# A sinc grid chosen from the mean momentum: a wrong LiH level and its repair

## The wrong attempt

**Lecturer:** The calculation we start from is wrong: its grid spacing comes from a false rule, and the level it gives is false too. State the model, then go through the attempt as you made it.

**Student:** I treat $^7\mathrm{Li}^1\mathrm{H}$ as two nuclei moving on one potential curve, with no electronic angular momentum. The masses 7.016 amu and 1.008 amu give the reduced mass $\mu$ = 0.8814 amu. With the wavefunction written as $u(r)Y_{JM}/r$ and $u(0)=0$, the radial equation is

$$-\beta u''+V_J(r)\,u=Eu,\qquad V_J(r)=D\left[1-e^{-a(r-r_e)}\right]^2+\frac{\beta J(J+1)}{r^2},\qquad \beta=\frac{\hbar^2}{2\mu}. \tag{1}$$

The Morse parameters are assumed round values: $D$ = 20000 cm⁻¹, $a$ = 1.1 Å⁻¹ and $r_e$ = 1.6 Å. Every level we compute therefore belongs to this model and is no datum on the real molecule. Energies are measured from the minimum of $V_0$ and quoted as wavenumbers $E/hc$, so that $\beta$ = 19.13 Å² cm⁻¹. I number the levels of each $J$ upward from $v=0$, and I want $v=15$, $J=10$.

**Lecturer:** Which matrix do you diagonalise?

**Student:** That of the Colbert–Miller discrete variable representation (DVR) on the half-line. The grid is $r_i=i\Delta$ with $i=1,\dots,N$, and it ends at $N\Delta$ = 4.8 Å. The Hamiltonian is $H_{ij}=T_{ij}+V_J(r_i)\delta_{ij}$, with

$$T_{ij}=\frac{\beta}{\Delta^2}(-1)^{i-j}\begin{cases}\dfrac{\pi^2}{3}-\dfrac{1}{2i^2}, & i=j,\\[2ex] \dfrac{2}{(i-j)^2}-\dfrac{2}{(i+j)^2}, & i\ne j.\end{cases} \tag{2}$$

To choose $\Delta$ I use the known bound levels of the rotationless Morse oscillator on the whole line,

$$E_v=D\,s(2-s),\qquad s=\frac{v+\frac12}{\lambda},\qquad \lambda=\frac1a\sqrt{\frac D\beta},\qquad 0<s<1. \tag{3}$$

Here $\lambda$ = 29.40, and $v=15$ has $s$ = 0.527. The kinetic operator is proportional to $\beta$, and $s$ is proportional to $\sqrt\beta$. The Hellmann–Feynman theorem then gives the mean kinetic energy

$$\langle T\rangle=\beta\frac{\partial E_v}{\partial\beta}=D\,s(1-s). \tag{4}$$

The attempt has four lines.

1. For $v=15$, equation (4) gives $\langle T\rangle$ = 4985.1 cm⁻¹. The root-mean-square momentum $p_{\rm rms}=\sqrt{2\mu\langle T\rangle}$ corresponds to the wave number $p_{\rm rms}/\hbar$ = 16.1 Å⁻¹.
2. A grid needs two points per wavelength, so any spacing below $\pi\hbar/p_{\rm rms}$ = 0.195 Å will do.
3. To leave a margin I take $\Delta$ = 0.16 Å, which makes $N=30$.
4. The sixteenth eigenvalue for $J=10$ is $E(15,10)$ = 17656.8 cm⁻¹. **(Wrong.)**

I did check the matrix. For $J=0$ its lowest eigenvalue is 674.52 cm⁻¹, and equation (3) gives 674.55 cm⁻¹. Why should I distrust the sixteenth eigenvalue when the first is right to better than 1 cm⁻¹?

## The symptom

**Lecturer:** Because of the gaps between neighbouring eigenvalues. Subtracting two successive levels of equation (3) gives

$$G_v=E_v-E_{v-1}=\frac{2D}{\lambda}\left(1-\frac v\lambda\right),$$

which falls linearly with $v$. Put your gaps beside these, in cm⁻¹.

| $v$ | Morse formula, $J=0$ | Your grid, $J=0$ | Your grid, $J=10$ |
|---|---|---|---|
| 9 | 944.1 | 1439.4 | 1440.0 |
| 10 | 897.8 | 71.8 | 1291.3 |
| 11 | 851.5 | 1303.9 | 82.8 |
| 12 | 805.2 | 1176.8 | 1077.1 |
| 13 | 759.0 | 1023.5 | 999.6 |

**Student:** My $J=10$ gaps dip at $v=11$ and rise again. But equation (3) has no centrifugal term. Could the dip be an effect of rotation?

**Lecturer:** Your $J=0$ column has a dip too, at $v=10$, and there the centrifugal term is absent. For $v=15$, $J=0$ your grid gives 17495.2 cm⁻¹, while equation (3) gives 15530.4 cm⁻¹. The fault is present before the molecule rotates.

**Student:** Then perhaps the grid is too short. A high level reaches far out along the soft side of the well.

**Lecturer:** Change one thing at a time. Keeping $\Delta$ and extending the grid to 6.4 Å moves your $E(15,10)$ by 0.015 cm⁻¹. Keeping the original end point and reducing $\Delta$ to 0.12 Å moves it by 1392.9 cm⁻¹, more than a hundred times as much. Equation (1) contains no $\Delta$, so a number that depends on $\Delta$ in this way is not its eigenvalue. The symptom is a good ground level together with high levels that are irregularly spaced and move with the grid spacing.

## The faulty line

**Student:** Line 1 follows from a theorem, line 3 is more cautious than line 2, and line 4 is a diagonalisation. Are you rejecting two points per wavelength?

**Lecturer:** I am rejecting the wavelength you put into line 2. Two points per wavelength means that the grid carries wave numbers up to $k_c=\pi/\Delta$, and so kinetic energies up to

$$E_c=\beta k_c^2=\frac{\hbar^2\pi^2}{2\mu\Delta^2}. \tag{5}$$

This is a ceiling on each Fourier component of the wavefunction. Line 2 applies it to an average over the components.

**Student:** But my ceiling is 7373.9 cm⁻¹, which is 1.48 times the mean kinetic energy.

**Lecturer:** A distribution can have its mean below a ceiling and still extend above it. In the semiclassical description, a state of energy $E$ is locally a superposition of two waves with momenta $\pm p(r)$, where

$$p(r)=\sqrt{2\mu\,[E-V_J(r)]}.$$

The shortest wavelength occurs at the bottom of the well, where the local kinetic energy takes its largest value,

$$T_{\max}=E-\min_r V_J(r),\qquad p_{\max}=\sqrt{2\mu T_{\max}}.$$

The classical time average weights each interval by $dr/p(r)$, so it favours the places where the motion is slow. For $J=0$ the minimum of the potential is zero and $T_{\max}=E_v$. Dividing equation (3) by equation (4),

$$\frac{T_{\max}}{\langle T\rangle}=\frac{2-s}{1-s}=2+\frac{s}{1-s}>2. \tag{6}$$

For $v=15$ the ratio is 3.12. The spacing of line 2 is too large by its square root, a factor of 1.77, and the margin in line 3 does not make that up: $T_{\max}$ is still 2.11 times your ceiling.

**Student:** Then I could keep the mean and use a larger fixed safety factor.

**Lecturer:** The ratio (6) increases with $s$, so a factor that just suffices for one level is too small for the higher ones. The trend of your rule is wrong as well. Since $d\langle T\rangle/ds=D(1-2s)$, the mean falls once $s>\frac12$. From there on your rule allows a coarser grid for each higher level, although $p_{\max}$ keeps rising.

**Student:** And why did my check pass?

**Lecturer:** For $v=0$, $J=0$ the value of $T_{\max}$ is 0.091 times your ceiling. That level lies well below the ceiling and so cannot test whether the ceiling is high enough for $v=15$.

## The mended derivation

**Student:** I see no ceiling in equation (2). It couples every point to every other, so why should it not describe any momentum?

**Lecturer:** Derive it, and the ceiling appears as its premise. Start on the whole line with points $x_i=i\Delta$, where $i$ runs over all integers. Take the functions whose Fourier transforms vanish outside $|k|\le k_c$. By the sampling theorem they are spanned by

$$\chi_i(x)=\frac{\sqrt\Delta}{2\pi}\int_{-k_c}^{k_c}e^{\mathrm{i}k(x-x_i)}\,dk=\sqrt\Delta\,\frac{\sin[\pi(x-x_i)/\Delta]}{\pi(x-x_i)},$$

where the upright $\mathrm{i}$ is the imaginary unit. These functions satisfy $\chi_i(x_j)=\delta_{ij}/\sqrt\Delta$. Parseval's theorem gives their overlaps as

$$\langle\chi_i|\chi_j\rangle=\frac{\Delta}{2\pi}\int_{-k_c}^{k_c}e^{\mathrm{i}k(i-j)\Delta}\,dk=\delta_{ij}.$$

The kinetic operator $-\beta\,d^2/dx^2$ multiplies each Fourier component by $\beta k^2$. With $\theta=k\Delta$ and $n=i-j$, its matrix element is

$$t_n=\frac{\Delta}{2\pi}\int_{-k_c}^{k_c}\beta k^2e^{\mathrm{i}kn\Delta}\,dk=\frac{\beta}{\Delta^2}\,\frac1\pi\int_0^\pi\theta^2\cos n\theta\,d\theta.$$

**Student:** For $n=0$ the last integral is $\pi^3/3$. For $n\ne0$, two integrations by parts give

$$\int_0^\pi\theta^2\cos n\theta\,d\theta=\left[\frac{\theta^2\sin n\theta}{n}+\frac{2\theta\cos n\theta}{n^2}-\frac{2\sin n\theta}{n^3}\right]_0^\pi=\frac{2\pi(-1)^n}{n^2}.$$

So on the whole line

$$t_{i-j}=\frac{\hbar^2(-1)^{i-j}}{2\mu\Delta^2}\begin{cases}\dfrac{\pi^2}{3}, & i=j,\\[2ex] \dfrac{2}{(i-j)^2}, & i\ne j.\end{cases} \tag{7}$$

But my problem lives on $r>0$, and its matrix has extra terms. Might they lift the ceiling?

**Lecturer:** They impose $u(0)=0$. Take the odd combinations $\phi_i=\chi_i-\chi_{-i}$ with $i\ge1$. Each has squared norm 2 on the whole line, so they are orthonormal on the half-line. A kinetic matrix element on the half-line is likewise half of that on the whole line:

$$T_{ij}=\tfrac12\left(2t_{i-j}-2t_{i+j}\right)=t_{i-j}-t_{i+j}.$$

Because $(-1)^{i+j}=(-1)^{i-j}$, the second term subtracts $2/(i+j)^2$ inside the bracket of equation (7). On the diagonal this is $2/(2i)^2=1/(2i^2)$, and we have equation (2).

Now use $\cos(i-j)\theta-\cos(i+j)\theta=2\sin i\theta\,\sin j\theta$ to write

$$T_{ij}=\frac{\beta}{\Delta^2}\,\frac2\pi\int_0^\pi\theta^2\sin i\theta\,\sin j\theta\,d\theta.$$

For any real unit vector with components $c_1,\dots,c_N$, define $f(\theta)=\sqrt{2/\pi}\,\sum_i c_i\sin i\theta$. The sines are orthogonal, so $\int_0^\pi f^2d\theta=1$, and

$$0<\sum_{i,j}c_iT_{ij}c_j=\frac{\beta}{\Delta^2}\int_0^\pi\theta^2f(\theta)^2\,d\theta<\frac{\beta\pi^2}{\Delta^2}=E_c.$$

Every eigenvalue of the kinetic matrix lies between zero and $E_c$, whatever $N$ is. With more points at the same spacing, $f$ can concentrate closer to $\theta=\pi$, so the largest eigenvalue approaches $E_c$ from below. For your matrix it is already 0.944 times $E_c$. A longer grid could not have supplied the missing kinetic energy.

**Student:** And where does the diagonal potential come from?

**Lecturer:** From replacing its integral by a sum over the grid:

$$\int_0^\infty\phi_iV_J\phi_j\,dr\;\to\;\Delta\sum_{l\ge1}\phi_i(r_l)V_J(r_l)\phi_j(r_l)=V_J(r_i)\delta_{ij}.$$

The origin is not a grid point, so the centrifugal term is finite in every entry. The Rayleigh–Ritz theorem applies to the integrals themselves, so after this replacement it no longer guarantees upper bounds, and we test convergence by changing $\Delta$.

The mended line 2 requires the band $|k|\le k_c$ to contain the largest local momentum of the highest level wanted:

$$E_c>T_{\max},\qquad\text{that is,}\qquad\Delta<\frac{\pi\hbar}{p_{\max}}=\pi\sqrt{\frac{\beta}{E-\min_rV_J(r)}}. \tag{8}$$

**Student:** That is circular, since $E$ is what I am trying to find. And the centrifugal term diverges at the origin, so shouldn't it demand an arbitrarily fine grid?

**Lecturer:** A large potential reduces $E-V_J$, so the divergence lies in the classically forbidden region and does not enter condition (8). As for $E$, an upper estimate suffices. Since $V_J\ge0$, every level below $D$ has $T_{\max}<D$. Any spacing below $\pi\sqrt{\beta/D}$ = 0.0972 Å therefore meets the condition for all those levels at every $J$.

Start below that value and refine, with a tolerance of 0.001 cm⁻¹. The spacings 0.064 Å and 0.06 Å give values of $E(15,10)$ that agree within the tolerance. At 0.08 Å, extending the grid to 6.0 Å changes the level by less than the tolerance. At 0.06 Å, the $v=15$, $J=0$ eigenvalue reproduces equation (3) within the tolerance too. We take this finest grid as the reference, and it gives

$$E(15,10)\ \text{(mended)}:$$

**15981.40 cm⁻¹.** Its $J=10$ gaps for $v=10$, 11 and 12 are 873.9, 827.2 and 780.6 cm⁻¹, so the dip has gone.

## The size of the error

**Student:** So my level was too high by 1675.4 cm⁻¹, or 10.5 per cent. Would it at least have supported the right assignment?

**Lecturer:** No. The converged gap from $v=15$ to $v=16$ is 593.9 cm⁻¹, and your value lies above even the converged $v=17$ level, at 17122.5 cm⁻¹.

For $J=10$ the potential has its minimum of 811.1 cm⁻¹ at $r$ = 1.621 Å. Hence $T_{\max}$ = 15170.3 cm⁻¹, and condition (8) demands a spacing below 0.112 Å. Yours was 1.43 times that limit. Here are the $J=10$ levels on your grid, with energies in cm⁻¹ and the error defined as grid value minus reference.

| $v$ | $T_{\max}/E_c$ | Your grid | Reference | Error |
|---|---|---|---|---|
| 0 | 0.09 | 1475.22 | 1475.34 | -0.11 |
| 3 | 0.60 | 5156.98 | 5215.76 | -58.78 |
| 6 | 1.05 | 8168.57 | 8536.63 | -368.06 |
| 10 | 1.56 | 13913.99 | 12311.79 | 1602.20 |
| 15 | 2.06 | 17656.77 | 15981.40 | 1675.37 |

Your grid violates condition (8) from $v=6$ upward.

**Student:** The nuclei pass quickly through the bottom of the well. How can a defect there shift the level so far, and why upward, if kinetic energy is missing?

**Lecturer:** Because the Bohr–Sommerfeld rule counts phase-space area: the orbit of level $v$ encloses $2\pi\hbar(v+\frac12)$. Take $J=0$. The two points where $V_0=W$ are $r_\pm=r_e-a^{-1}\ln\left(1\mp\sqrt{W/D}\right)$, and their separation is $(2/a)\operatorname{artanh}\sqrt{W/D}$. At wave number $k$, the orbit's width is this separation with $W=E-\beta k^2$. The area in units of $2\pi\hbar$ is then

$$\nu(E)=\frac{2}{\pi a}\int_0^{k_*}\operatorname{artanh}\sqrt{\frac{E-\beta k^2}{D}}\;dk.$$

With $k_*=\sqrt{E/\beta}$ the whole orbit is counted, and at the Morse energy of $v=15$ the integral gives $\nu$ = 15.5, as the rule requires. Your grid stops the integral at $k_*=k_c$, which leaves 13.0. The area of 2.5 levels has been cut away, and the energy must rise to recover it. Solving $\nu(E)=15+\frac12$ with the cut in place predicts an upward shift of 1941.6 cm⁻¹. The error of your $J=0$ eigenvalue is 1964.8 cm⁻¹.

Compare the area $\nu(E)$ of the whole orbit with the area left by the cut at $k_c$, plotted for $J=0$ and your spacing of 0.16 Å, with each eigenvalue of your grid and of the reference placed at height $v+\frac12$. The curves coincide up to the ceiling $E_c$ = 7373.9 cm⁻¹, and beyond it the cut area grows more slowly. The reference levels stay on the full curve, while your high levels follow the cut one in irregular steps and so reach $v=15$ at too high an energy.

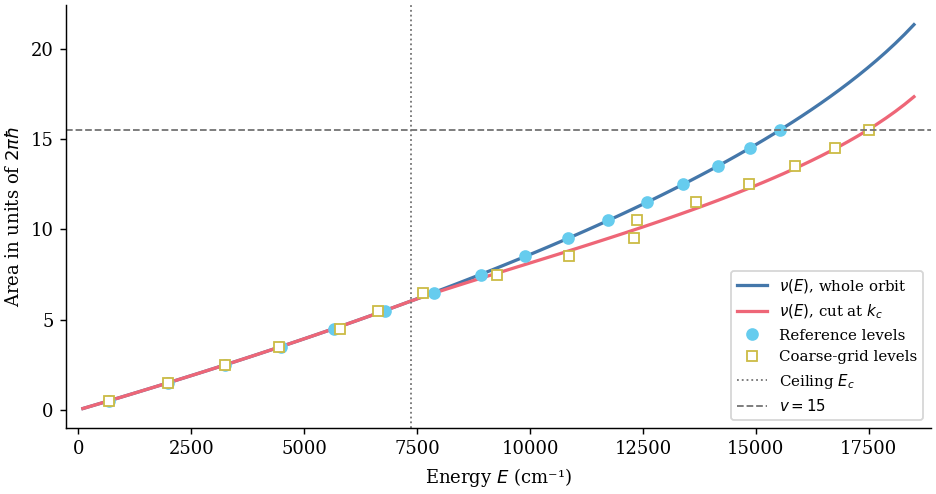

**Student:** If both $J=0$ and $J=10$ are pushed up, the error might cancel in the rotational energy $E(15,10)-E(15,0)$.

**Lecturer:** Your grid gives 161.6 cm⁻¹ for that difference, and the reference gives 451.0 cm⁻¹. You have less than half of it. With kinetic energies restricted to the range from zero to $E_c$, classical motion is confined to

$$E-E_c\le V_J(r)\le E.$$

When $T_{\max}>E_c$, this excludes the bottom of the well and leaves two separate strips, one on each wall. For your $v=15$, $J=0$ eigenvalue the outer strip runs from 2.73 Å to 4.09 Å.

Define a radius by setting the rotational energy equal to $\beta J(J+1)/r_{\rm rot}^2$. By the Hellmann–Feynman theorem, $r_{\rm rot}^{-2}$ is $\langle r^{-2}\rangle$ averaged over the switching-on of the centrifugal term. The reference gives $r_{\rm rot}$ = 2.16 Å. Your grid gives 3.61 Å, inside the outer strip: your state has the rotational energy of a molecule held at a stretched bond length.

**Student:** Then is any spacing that meets condition (8) good enough?

**Lecturer:** Compare the errors in $E(15,10)$ as the spacing shrinks at a fixed end point.

| $\Delta$ (Å) | $N$ | $E_c/T_{\max}$ | Error (cm⁻¹) |
|---|---|---|---|
| 0.16 | 30 | 0.486 | 1675.4 |
| 0.12 | 40 | 0.864 | 282.4 |
| 0.10 | 48 | 1.24 | −27 |
| 0.08 | 60 | 1.94 | −0.0047 |

At 0.10 Å the condition holds, yet the error exceeds our tolerance. Condition (8) keeps the classical orbit inside the band, while the wavefunction also has Fourier components beyond $p_{\max}/\hbar$. For equation (1) on a uniform grid, with the kinetic matrix (2) and a diagonal potential, the largest local momentum of the highest wanted level thus sets the spacing at which refinement starts. The level is accepted once a smaller spacing and a longer grid both leave it unchanged within the tolerance.